IOFFE-REGEL CONDUCTIVITY OF A MULTIVALLEY CRYSTAL: COMMENTS BESIDE FOUR LINES

The four lines

(1) n = g kF³/(3π²)
(2) σ = g e² kF² l/(3π²ħ)
(3) kF l = 1
(4) σ_IR = (e²/ħ) g^(2/3) n^(1/3)/(3π²)^(2/3)

Here n is the total hole density, g the number of equivalent valleys, kF the Fermi wavenumber within one valley, l the mean free path and σ the conductivity. The elementary charge e is positive, and SI units are used.

Comment 1. Beside the symbols: what is being assumed

The derivation rests on five premises.

(a) The holes occupy g valleys that crystal symmetry maps onto one another. In each valley the hole energy, counted from the band edge into the band, is E = ħ²k²/(2m), with one isotropic mass m > 0. The wavevector k is measured from the centre of its own valley.

(b) Each k in each valley carries two states of equal energy, called spin states. The number g counts valleys and leaves spin out.

(c) The temperature tends to zero, so that states are filled up to the Fermi energy EF = ħ²kF²/(2m) and empty above it.

(d) Static disorder scatters the holes elastically, with equal rates for a transition and its reverse. A scattered hole is spread evenly over the states of equal energy within the valley it enters. On average, the disorder has the crystal symmetry that maps the valleys onto one another.

(e) The field is weak, uniform and static, there is no magnetic field, and the semiclassical Boltzmann equation gives the current. Its result is extended to kF l = 1, where the Ioffe-Regel criterion places the scale for the onset of strong localisation.

Comment 2. Beside line (1): where the 3π² comes from

Take a crystal of volume V with periodic boundary conditions. The allowed wavevectors then have density V/(2π)³ in k-space. In one valley the filled states form a sphere of radius kF and volume 4πkF³/3. With two spin states per wavevector and g valleys, the number of holes is

N = g × 2 × V/(2π)³ × 4πkF³/3 = V g kF³/(3π²).

Division by V gives line (1). Solved for the wavenumber, it reads

kF = (3π²n/g)^(1/3).

The valleys share the holes equally because they have the same band edge and the same mass, and a common Fermi energy therefore fills equal spheres. Each valley holds n/g.

Two slips are possible at this point. The first is to measure kF from the centre of the Brillouin zone. The sphere is centred on the valley, so the distance from the zone centre to the valley does not enter. The second is to count spin twice, once in the 3π² and once in g. That would replace g by 2g and multiply the result in line (4) by 2^(2/3).

Comment 3. Before line (2): why one relaxation time serves all valleys

Let f_a(k) be the occupation of a hole state in valley a. Let w_ab(E) be the total rate at which a hole of energy E in valley a would scatter into valley b, with b = a included. Because forward and reverse rates are equal, the products of two occupations cancel between scattering in and scattering out. The collision term is then

(∂f_a/∂t)_coll = Σ_b w_ab(E) [⟨f_b⟩ − f_a(k)],

where ⟨f_b⟩ is the average of f_b over the sphere of energy E in valley b.

Write f_b = f0(E) + f1_b(k), where f0 is the equilibrium occupation and f1_b the response to the field. Try a response that is odd in k. Its average over a sphere vanishes, since k and −k contribute opposite amounts. Hence ⟨f_b⟩ = f0, and

(∂f_a/∂t)_coll = −f1_a/τ, with 1/τ = Σ_b w_ab(E).

The sum has the same value for every a, because the symmetry that maps the valleys onto one another is also a symmetry of the average disorder. Comment 4 finds a response that is indeed odd in k, so the trial form is consistent.

Scattering between valleys therefore enters through τ. It adds to the rate 1/τ and shortens l, but it leaves the form of line (2) unchanged. Under premise (d), τ is also both the time between collisions and the time in which the current relaxes, so one length l = vF τ serves for both. Here vF = ħkF/m is the Fermi velocity and τ is taken at EF.

Comment 4. Before line (2): the response to the field

A hole has charge +e, so a field F changes its wavevector according to ħ dk/dt = eF. In the steady state the drift in k-space balances the collisions:

(eF/ħ)·∂f/∂k = −f1/τ.

On the left, f may be replaced by f0. The part left out contains the product of F and f1, which is of second order in the field, while the conductivity is the coefficient of the first order. Since f0 depends on k through E, and ∂E/∂k = ħv with v = ħk/m,

f1 = eτ (F·v)(−∂f0/∂E).

This is odd in k, as Comment 3 required. At zero temperature f0 is a step that falls from 1 to 0 at EF, and so −∂f0/∂E = δ(E − EF).

Comment 5. Beside line (2): doing the integral

The current density is the sum of e v f over the states of all valleys, per unit volume. The part f0 contributes nothing, because v f0 is odd in k. For a field along x,

σ = j_x/F = 2g e² ∫ d³k/(2π)³ v_x² τ δ(E − EF).

Three replacements finish the integral.

First, the angular average of v_x² over a sphere is v²/3, because the three components contribute equally.

Second, the volume element becomes 4πk² dk once the angles are done.

Third, dE = ħv dk, so the delta function over energy turns the integral over k into a factor 1/(ħvF), with everything else evaluated at kF.

Together,

σ = 2g e² × 1/(8π³) × 4πkF² × (vF²τ/3) × 1/(ħvF)
  = g e² kF² vF τ/(3π²ħ).

With l = vF τ this is line (2). The mass has disappeared: at given kF and l, a heavier hole is slower, but it has more states per unit energy at the Fermi level, and the two factors cancel.

Comment 6. Beside line (2): how it agrees with σ = n e²τ/m

Insert vF = ħkF/m into the last expression of Comment 5 and use line (1):

σ = [g kF³/(3π²)] e²τ/m = n e²τ/m.

The full density n appears here, although the integral in Comment 5 was taken at the Fermi surface. A displaced sphere shows why both forms hold. For a τ that does not vary with energy, the f1 of Comment 4 is the first-order change produced by shifting every filled sphere by

d = eFτ/ħ.

The shift adds the same velocity ħd/m to each hole, and the original velocities sum to zero. The current density is therefore n e ħd/m = n e²τF/m. In terms of occupations, the same shift fills states on one side of each sphere and empties them on the other, which is a change at the surface. At zero temperature the result involves τ at EF, so a τ that does vary with energy gives the same σ when its value at EF is used.

Comment 7. Beside line (3): what kF l = 1 says about a wave

Consider a wave that starts at x = 0 with wavenumber kF and loses intensity to scattering as exp(−x/l). Its amplitude for x > 0 is

ψ(x) = exp(i kF x − x/(2l)).

The half in the exponent is needed because intensity is the square of amplitude. The Fourier transform of ψ is

∫₀^∞ exp[−i(k − kF)x − x/(2l)] dx = 1/[1/(2l) + i(k − kF)],

and its squared modulus is

1/[(k − kF)² + 1/(4l²)].

This falls to half its peak value at k − kF = ±1/(2l). The full width at half maximum is thus 1/l, and its ratio to the wavenumber itself is 1/(kF l). At kF l = 1 the width equals kF.

The same statement can be made in energy. From l = vF τ and EF = ħ²kF²/(2m),

ħ/τ = ħvF/l = 2EF/(kF l).

At kF l = 1 the broadening ħ/τ is twice the Fermi energy. The Boltzmann equation labels holes by a wavevector and an energy, and at line (3) the spread in these labels has become comparable with the labels themselves.

Comment 8. Between lines (3) and (4): the elimination in full

Set l = 1/kF in line (2). One power of kF cancels:

σ_IR = g e² kF/(3π²ħ).

Now insert kF = (3π²n/g)^(1/3) from Comment 2:

σ_IR = (e²/ħ) × g/(3π²) × (3π²)^(1/3) n^(1/3) g^(−1/3).

The powers of g combine as 1 − 1/3 = 2/3. The powers of 3π² combine as −1 + 1/3 = −2/3. Hence

σ_IR = (e²/ħ) g^(2/3) n^(1/3)/(3π²)^(2/3),

which is line (4). The units agree: e²/ħ is a conductance and n^(1/3) is an inverse length, so the product is a conductivity.

Comment 9. Beside g^(2/3) in line (4): why the power is not 1

At fixed kF the conductivity σ_IR = g e² kF/(3π²ħ) is proportional to g, since each valley adds an equal channel. Line (4) holds n fixed instead. Spreading the same holes over more valleys shrinks each Fermi sphere, and kF falls as g^(−1/3). The product of g and g^(−1/3) is g^(2/3).

The path through σ = n e²τ/m gives the same power. Because τ/m = l/(ħkF),

σ = n e² l/(ħkF).

At fixed n and kF l = 1, both l and 1/kF grow as g^(1/3), and their product grows as g^(2/3).

Comment 10. Beside n^(1/3) in line (4): a scale that moves with density

Divide line (2) by σ_IR = g e² kF/(3π²ħ), taken at the same n and g:

σ/σ_IR = kF l.

A conductivity and a density thus determine kF l once g is known. Two consequences follow.

First, one value of σ does not mark the Ioffe-Regel condition at all densities. Raising n by a factor of 8 doubles σ_IR, so a conductivity that stays fixed then corresponds to half the former kF l.

Second, an error in g carries over. If a crystal has g valleys and the analysis uses a single one, σ_IR comes out too small by the factor g^(2/3), and kF l comes out too large by the same factor.

σ_IR from line (4) is plotted against the total hole density n for g = 1, 2 and 4, with kF l = 1 along every line and both axes logarithmic. The lines are parallel, with slope 1/3, and lie higher for larger g. A fixed conductivity therefore meets the Ioffe-Regel condition at a lower density when there are more valleys.

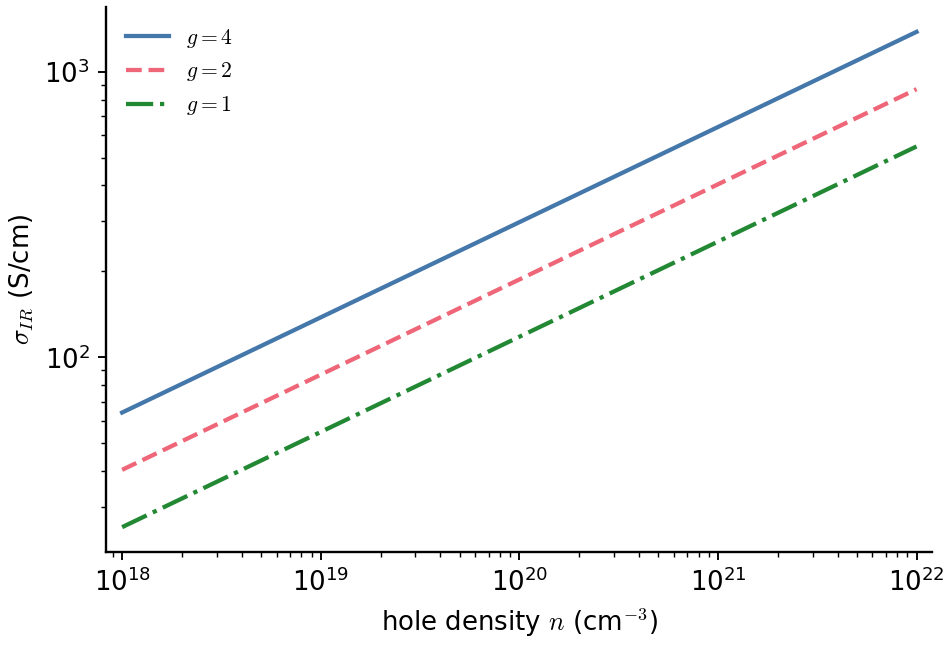

If l is held fixed instead, line (3) selects a density. Setting kF = 1/l in line (1) gives n = g/(3π²l³). Above this density kF l is greater than 1, and below it kF l is less than 1.

Comment 11. Beside the words "onset of strong localisation"

Lines (1) and (2) were derived from the premises. Line (3) was adopted as a criterion. The derivation contains no localisation length and no interference between scattered waves, so line (4) gives the scale that the criterion assigns to the onset and does not prove that a transition occurs at that value.

The number on the right of line (3) is part of the convention. If the criterion is written kF l = c, then σ/σ_IR = kF l shows that the conductivity becomes c σ_IR. For example, setting l equal to the Fermi wavelength 2π/kF means c = 2π and a conductivity larger by that factor. The powers of g and n stay the same.

Comment 12. Beside line (4): numbers for a model of hexagonal Ge2Sb2Te5

Take the given density of 2 × 10²⁰ holes per cm³ and an assumed valley number g = 1, with the isotropic band and the zero-temperature limit of Comment 1. No mass is needed.

Comment 2 gives kF = 1.81 nm⁻¹. At kF l = 1 the mean free path is l = 1/kF = 0.553 nm. Line (4) then gives

σ_IR = 149 S/cm.

The corresponding mobility is μ_IR = σ_IR/(ne) = e/(ħkF²) = 4.64 cm²/(V s).

In this model, at this density, a conductivity below σ_IR corresponds to kF l < 1, and one above it to kF l > 1.